# Resonance of a magnetic ellipsoid and its Gilbert linewidth

**Lecturer:** Take a ferromagnetic ellipsoid with uniform magnetisation $\mathbf M=M_s\mathbf m$, where $|\mathbf m|=1$. A static applied field $H>0$ points along the principal axis $z$, and $\mathbf m$ rests along $+z$, so field and magnetisation are collinear. I use SI units. The demagnetising field has components $-N_iM_i$ with $N_x+N_y+N_z=1$. Shape is the one source of anisotropy in this model. The motion follows the Gilbert equation

$$\dot{\mathbf m}=-\gamma\mu_0\,\mathbf m\times\mathbf H_{\rm eff}+\alpha\,\mathbf m\times\dot{\mathbf m},\qquad \gamma>0,\ \alpha>0 .$$

**Student:** Exchange couples neighbouring moments. Why is there no exchange field in your list?

**Lecturer:** I assume isotropic exchange and no surface anisotropy. In a uniform state the exchange field is then parallel to $\mathbf m$, and $\mathbf m\times\mathbf m=0$. Exchange exerts no torque on the uniform motion.

## Problem 1: the small-angle equations

**Lecturer:** Add a weak transverse drive $(h_x,h_y,0)$. Find the equations of motion to first order in $m_x$, $m_y$ and the drive.

**Solution.**

**Lecturer:** Since $m_z=\sqrt{1-m_x^2-m_y^2}$, the change of $m_z$ is of second order. To first order, then, $\mathbf m=(m_x,m_y,1)$ and

$$\mathbf H_{\rm eff}=(h_x-N_xM_sm_x,\; h_y-N_yM_sm_y,\; H-N_zM_s).$$

The $x$ component of the precession torque contains

$$(\mathbf m\times\mathbf H_{\rm eff})_x=m_y(H-N_zM_s)-h_y+N_yM_sm_y .$$

**Student:** So $N_y$ appears in the equation for $\dot m_x$. Did you swap the labels?

**Lecturer:** No. A deflection along $y$ creates a demagnetising field along $y$, and the torque of that field on a moment along $z$ points along $x$. Two fields, measured in tesla, collect these terms:

$$\beta_x=\mu_0[H+(N_x-N_z)M_s],\qquad \beta_y=\mu_0[H+(N_y-N_z)M_s].$$

The damping torque needs $(\mathbf m\times\dot{\mathbf m})_x=-\dot m_y$ and $(\mathbf m\times\dot{\mathbf m})_y=\dot m_x$, again to first order. The result is

$$\dot m_x=-\gamma\beta_y m_y+\gamma\mu_0h_y-\alpha\dot m_y,$$

$$\dot m_y=\gamma\beta_x m_x-\gamma\mu_0h_x+\alpha\dot m_x .$$

## Problem 2: the Kittel formula

**Lecturer:** Switch off drive and damping. Find the resonance frequency, and state when the rest position is stable.

**Solution.**

**Lecturer:** Differentiate the first equation and insert the second:

$$\ddot m_x=-\gamma\beta_y\dot m_y=-\gamma^2\beta_x\beta_y\,m_x .$$

This is a harmonic oscillator with $\omega_0^2=\gamma^2\beta_x\beta_y$. Written out, it is the Kittel formula:

$$\omega_0^2=(\gamma\mu_0)^2\,[H+(N_x-N_z)M_s]\,[H+(N_y-N_z)M_s].$$

**Student:** A positive product gives a real frequency. Isn't that already the condition for stability?

**Lecturer:** It isn't enough, because two negative factors also have a positive product. Look at the energy density,

$$E=-\mu_0M_sH\,m_z+\tfrac12\mu_0M_s^2\,(N_xm_x^2+N_ym_y^2+N_zm_z^2).$$

With $m_z\approx1-\tfrac12(m_x^2+m_y^2)$ and $m_z^2=1-m_x^2-m_y^2$, the second-order part is

$$\delta E=\tfrac12M_s\,(\beta_xm_x^2+\beta_ym_y^2).$$

The rest position is a minimum if $\beta_x>0$ and $\beta_y>0$. If both are negative, it is a maximum. The undamped moment still circles around that maximum at a real frequency, but damping drives it away.

**Student:** Give me a case where that matters.

**Lecturer:** Magnetise a wide film along its normal, so that $N_z=1$ and $N_x=N_y=0$. Then $\beta_x=\beta_y=\mu_0(H-M_s)$. For $H>M_s$ the state is stable and $\omega_0=\gamma\mu_0(H-M_s)$. For $H<M_s$ the product is positive too, yet the state is an energy maximum. For a sphere the three factors are equal, $M_s$ drops out, and $\omega_0=\gamma\mu_0H$.

## Problem 3: the factors of a thin film

**Lecturer:** A permalloy film is 20 nm thick. Model it as a flat spheroid with that thickness and an assumed diameter of 5 mm. The static field lies in the plane. Find the demagnetising factors and the Kittel formula.

**Solution.**

**Lecturer:** Let $z$ be the field direction, $x$ the other in-plane axis and $y$ the film normal. Call the ratio of thickness to diameter $p$, with $0<p<1$. The standard integral for the demagnetising factors of an ellipsoid gives, for an in-plane axis,

$$N_\parallel=\frac p2\int_0^\infty\frac{ds}{(1+s)^2\sqrt{p^2+s}} .$$

Set $v=\sqrt{p^2+s}$ and $q=\sqrt{1-p^2}$. Then $ds=2v\,dv$ and $1+s=v^2+q^2$, so that

$$N_\parallel=p\int_p^\infty\frac{dv}{(v^2+q^2)^2}=\frac{p}{2q^3}\left[\arctan\frac qp-pq\right].$$

The two in-plane factors are $N_x=N_z=N_\parallel$, and the sum rule gives $N_y=1-2N_\parallel$.

**Student:** Why not write down zero, zero and one, and be done?

**Lecturer:** Because now we can see what that costs. For small $p$ the bracket tends to $\pi/2$ and $q$ to 1, hence $N_\parallel\to\pi p/4$. Our spheroid has $N_\parallel$ = 3.14 × 10⁻⁶. In its Kittel formula

$$\omega_0^2=(\gamma\mu_0)^2\,H\,[H+(1-3N_\parallel)M_s],$$

the finite diameter reduces the coefficient of $M_s$ by $3N_\parallel$ = 9.42 × 10⁻⁶. From here on I take the limit $p\to0$:

$$\omega_0^2=(\gamma\mu_0)^2\,H(H+M_s).$$

**Student:** The thickness has vanished. Would a film of half the thickness resonate at the same field?

**Lecturer:** In this limit, yes. Thickness entered through $p$ alone, given that the magnetisation is uniform through the film and that surface anisotropy is absent. Those are the premises.

## Problem 4: damping as an imaginary field

**Lecturer:** Return to the general ellipsoid. Drive it along $x$ with $h_x\propto e^{-i\omega t}$. Find the susceptibility $\chi=M_sm_x/h_x$, and show how $\alpha$ enters.

**Solution.**

**Lecturer:** Put $w=\omega/\gamma$, which is a field in tesla. Each time derivative becomes a factor $-i\omega$. Divided by $\gamma$, the equations of Problem 1 read

$$(\beta_x-i\alpha w)\,m_x+iw\,m_y=\mu_0h_x,$$

$$-iw\,m_x+(\beta_y-i\alpha w)\,m_y=0 .$$

Eliminating $m_y$ gives

$$\chi=\mu_0M_s\,\frac{\beta_y-i\alpha w}{(\beta_x-i\alpha w)(\beta_y-i\alpha w)-w^2}.$$

Both $\beta_x$ and $\beta_y$ contain the applied field as the same summand $\mu_0H$. Damping therefore acts as the replacement

$$\mu_0H\;\to\;\mu_0H-i\alpha\,\frac{\omega}{\gamma}$$

in the undamped susceptibility.

**Student:** An imaginary field sounds like a trick. What does it do physically?

**Lecturer:** It makes the ellipsoid absorb. Write $\chi=\chi'+i\chi''$. The mean absorbed power per volume is the time average of $\mu_0h_x\dot M_x$, which equals $\tfrac12\mu_0\omega\chi''|h_x|^2$. Multiplying numerator and denominator of $\chi$ by the conjugate denominator gives

$$\chi''=\mu_0M_s\,\frac{\alpha w\,[\beta_y^2+(1+\alpha^2)w^2]}{[\beta_x\beta_y-(1+\alpha^2)w^2]^2+\alpha^2w^2(\beta_x+\beta_y)^2}.$$

For $\omega>0$ this is positive, so power flows from the drive into the magnet.

## Problem 5: the linewidth in a field sweep

**Lecturer:** Hold $\omega$ fixed and sweep $H$. Find the full width at half maximum, FWHM, of $\chi''$.

**Solution.**

**Lecturer:** Let $b=\mu_0H$, and write $\beta_x=b+s_x$ and $\beta_y=b+s_y$. The shifts $s_x=(N_x-N_z)\mu_0M_s$ and $s_y=(N_y-N_z)\mu_0M_s$ don't depend on $b$. Without damping, the denominator vanishes at

$$b_\pm=-\frac{s_x+s_y}2\pm\rho,\qquad \rho=\sqrt{\frac{(s_y-s_x)^2}4+w^2}.$$

Partial fractions, followed by the replacement from Problem 4, give

$$\chi=\mu_0M_s\left[\frac{A_+}{b-b_+-i\alpha w}+\frac{A_-}{b-b_--i\alpha w}\right],\qquad A_\pm=\frac12\pm\frac{s_y-s_x}{4\rho}.$$

Because $\rho>|s_y-s_x|/2$, both weights are positive.

**Student:** Two resonances? I expected one line.

**Lecturer:** Check stability at each. At $b_\pm$ the sum $\beta_x+\beta_y$ equals $\pm2\rho$, while the product is $w^2>0$. At $b_+$ both factors are positive and the state is stable. At $b_-$ both are negative, so that resonance belongs to an energy maximum. What we sweep through is the line at $b_+$, whose imaginary part is

$$\mu_0M_sA_+\,\frac{\alpha w}{(b-b_+)^2+\alpha^2w^2}.$$

This is a Lorentzian, and it falls to half its height at $b-b_+=\pm\alpha w$. Its full width is

$$\mu_0\Delta H=\frac{2\alpha\omega}{\gamma}.$$

**Student:** But the tail of the other term lies underneath. Doesn't it spoil the width?

**Lecturer:** Compare the two terms at $b_+$. The second divided by the first is

$$\frac{A_-}{A_+}\,\frac{\alpha^2w^2}{4\rho^2+\alpha^2w^2}\;\le\;\frac{A_-}{A_+}\,\frac{\alpha^2}{4},$$

since $\rho\ge w$. The tail is of order $\alpha^2$ relative to the peak. To leading order in $\alpha$ the width stands as written.

**Student:** And no demagnetising factor survives. A sphere and a film with equal $\gamma$ and $\alpha$ have the same width?

**Lecturer:** At the same frequency, yes. Shape fixes where the line sits. Its width is twice the imaginary field, and that contains $\alpha$, $\omega$ and $\gamma$ alone.

## Problem 6: the linewidth in a frequency sweep

**Lecturer:** Now hold $H$ fixed in a stable state and sweep $\omega$. Find the FWHM of the absorbed power to first order in $\alpha$.

**Solution.**

**Student:** Can't I multiply the field width by $\gamma$? That would give $\Delta\omega=2\alpha\omega$.

**Lecturer:** Let's derive it and compare. The absorbed power is proportional to $w\chi''$. Divide numerator and denominator by $w^2$:

$$w\chi''\;\propto\;\frac{\beta_y^2+(1+\alpha^2)w^2}{\left[\beta_x\beta_y/w-(1+\alpha^2)w\right]^2+\alpha^2(\beta_x+\beta_y)^2}.$$

As $\alpha\to0$ the line narrows, and the numerator varies less and less across it. To leading order I hold the numerator constant and replace $1+\alpha^2$ by 1. With $w_0^2=\beta_x\beta_y$, half power is reached where

$$\left|\frac{w_0^2}{w}-w\right|=\alpha(\beta_x+\beta_y).$$

The two signs give two quadratic equations. Their positive roots are

$$w=\sqrt{w_0^2+\tfrac14\alpha^2(\beta_x+\beta_y)^2}\;\pm\;\tfrac12\alpha(\beta_x+\beta_y).$$

The square root cancels in the difference, and multiplication by $\gamma$ leaves

$$\Delta\omega=\alpha\gamma(\beta_x+\beta_y)=\alpha\gamma\mu_0\,[2H+(N_x+N_y-2N_z)M_s].$$

**Student:** So my guess was wrong. Where did it fail?

**Lecturer:** At the conversion factor. From $w_0^2=\beta_x\beta_y$ it follows that

$$\frac{d\omega_0}{d(\mu_0H)}=\gamma\,\frac{\beta_x+\beta_y}{2w_0}.$$

This slope takes the place of your $\gamma$. Multiply it by $\mu_0\Delta H=2\alpha w_0$ and you recover $\Delta\omega$. The mean of two positive numbers is at least their geometric mean, so $\beta_x+\beta_y\ge2w_0$ and

$$\Delta\omega\ge2\alpha\omega_0 .$$

Equality holds for $\beta_x=\beta_y$, which includes the sphere. Your guess is right for circular precession.

**Student:** Does the width also tell me how fast a free precession dies out?

**Lecturer:** Yes. Without a drive, the denominator of $\chi$ must vanish:

$$(1+\alpha^2)w^2+i\alpha(\beta_x+\beta_y)w-\beta_x\beta_y=0 .$$

As long as $4(1+\alpha^2)\beta_x\beta_y>\alpha^2(\beta_x+\beta_y)^2$, the roots have the imaginary part $-\alpha(\beta_x+\beta_y)/[2(1+\alpha^2)]$. With the time factor $e^{-i\omega t}$ the amplitude decays at the rate

$$\Gamma=\frac{\alpha\gamma(\beta_x+\beta_y)}{2(1+\alpha^2)} .$$

To first order in $\alpha$, $\Delta\omega=2\Gamma$.

## Problem 7: the permalloy film from 2 to 20 GHz

**Lecturer:** Apply everything to the 20 nm film with in-plane field. The model film has an assumed saturation $\mu_0M_s$ = 1 T, an assumed $g$ factor of 2.1 and an assumed damping $\alpha$ = 0.008. Find the resonance field and both linewidths across the frequency range.

**Solution.**

**Lecturer:** The gyromagnetic ratio is $\gamma=g\mu_B/\hbar$, which makes $\gamma/2\pi$ = 29.4 GHz/T. With $w=2\pi f/\gamma$, the film formula of Problem 3 is a quadratic equation for the resonance field $H_r$. Its positive root is

$$\mu_0H_r=\sqrt{\frac{(\mu_0M_s)^2}4+w^2}-\frac{\mu_0M_s}2 .$$

The film has $\beta_x=\mu_0H$ and $\beta_y=\mu_0(H+M_s)$. The widths are therefore

$$\mu_0\Delta H=\frac{4\pi\alpha f}{\gamma},\qquad \Delta f=\frac{\alpha\gamma}{2\pi}\,\mu_0(2H_r+M_s).$$

| $f$ (GHz) | $\mu_0H_r$ (mT) | $\mu_0\Delta H$ (mT) | $\Delta f$ (MHz) | $\Delta f/2f$ |
|---|---|---|---|---|
| 2 | 4.61 | 1.09 | 237 | 0.0593 |
| 5 | 28.1 | 2.72 | 248 | 0.0248 |
| 10 | 105 | 5.44 | 284 | 0.0142 |
| 20 | 344 | 10.9 | 397 | 0.00993 |

**Student:** At the lowest frequency the line sits close to zero field. Does its lower flank still belong to a stable state?

**Lecturer:** Stability of the film needs $H>0$. The lower half-height point lies at $\mu_0H_r-\tfrac12\mu_0\Delta H$ = 4.06 mT, which is positive. Both half-height points are inside the stable range.

**Student:** You derived the widths to leading order in $\alpha$. Do they survive in the full expression for $\chi''$?

**Lecturer:** Solve for its half-height points numerically, with the model's own parameters. In the field sweep their separation is 1.09 mT at 2 GHz and 10.9 mT at 20 GHz. For the absorbed power in a frequency sweep, at the resonance fields of the table, it is 237 MHz and 397 MHz. Compare these with the first and last rows.

**Student:** The field width grows in proportion to $f$, but the frequency width less than doubles. How can one damping constant do both?

**Lecturer:** Insert $H_r$ into $\Delta f$:

$$\Delta f=\frac{\alpha\gamma}{2\pi}\sqrt{(\mu_0M_s)^2+4w^2}.$$

The saturation term stays when $w$ becomes small, so $\Delta f$ doesn't go to zero with $f$. The field width does, because the slope $d\omega_0/dH$ grows as the resonance field drops.

The frequency width $\Delta f$ lies above the field width converted with the constant factor $\gamma/2\pi$ over the whole range, and the gap narrows as $f$ rises. Both are plotted against the resonance frequency for the model film, with $\mu_0M_s$ = 1 T, $g$ = 2.1 and $\alpha$ = 0.008 held fixed. The converted field width is proportional to $f$, while $\Delta f$ flattens towards low frequency, where the saturation term dominates.

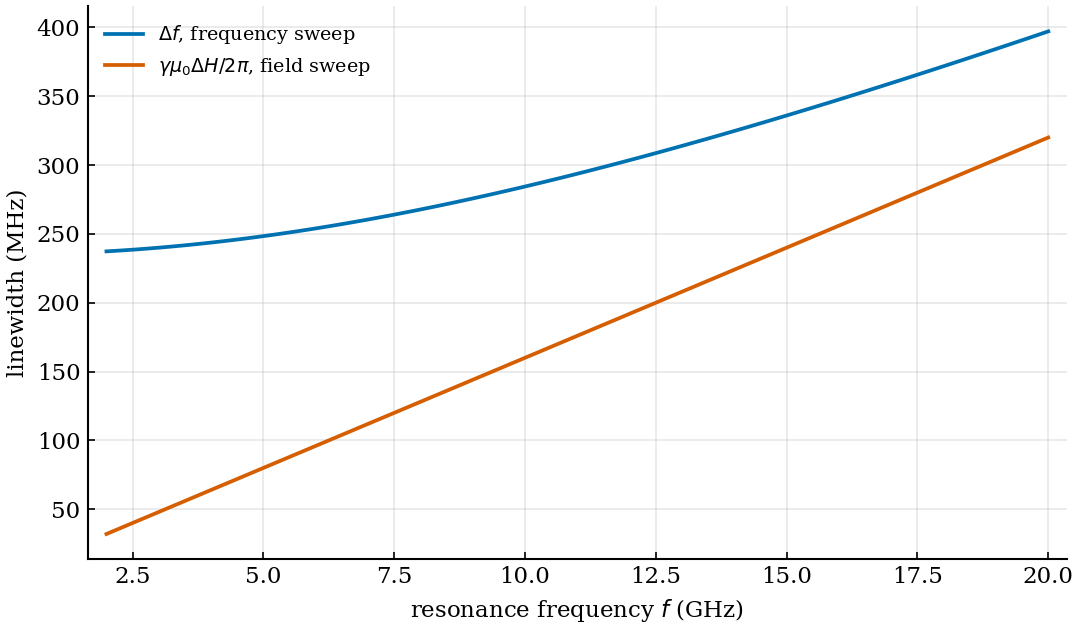

**Student:** Then if I read $\alpha$ off as $\Delta f/2f$, I get the last column.

**Lecturer:** And that column overstates it. Dividing the last formula by $2f=\gamma w/\pi$ gives

$$\frac{\Delta f}{2f}=\alpha\sqrt{1+\left(\frac{\mu_0M_s}{2w}\right)^2},$$

which is larger than $\alpha$ at every frequency and falls as $f$ rises. For the model film it is 7.42 times $\alpha$ at 2 GHz and 1.24 times $\alpha$ at 20 GHz.

**Student:** So what should I plot to get $\alpha$ itself?

**Lecturer:** Plot the swept-field width against frequency. Under the premises of this model it is a straight line through the origin, with slope 0.544 mT/GHz for our film, and

$$\alpha=\frac{\gamma}{4\pi}\,\frac{d(\mu_0\Delta H)}{df}.$$

If you start from frequency widths, divide by the sum of the two fields instead:

$$\alpha=\frac{2\pi\,\Delta f}{\gamma\mu_0(2H_r+M_s)}.$$

Both routes return the same constant, to first order in $\alpha$.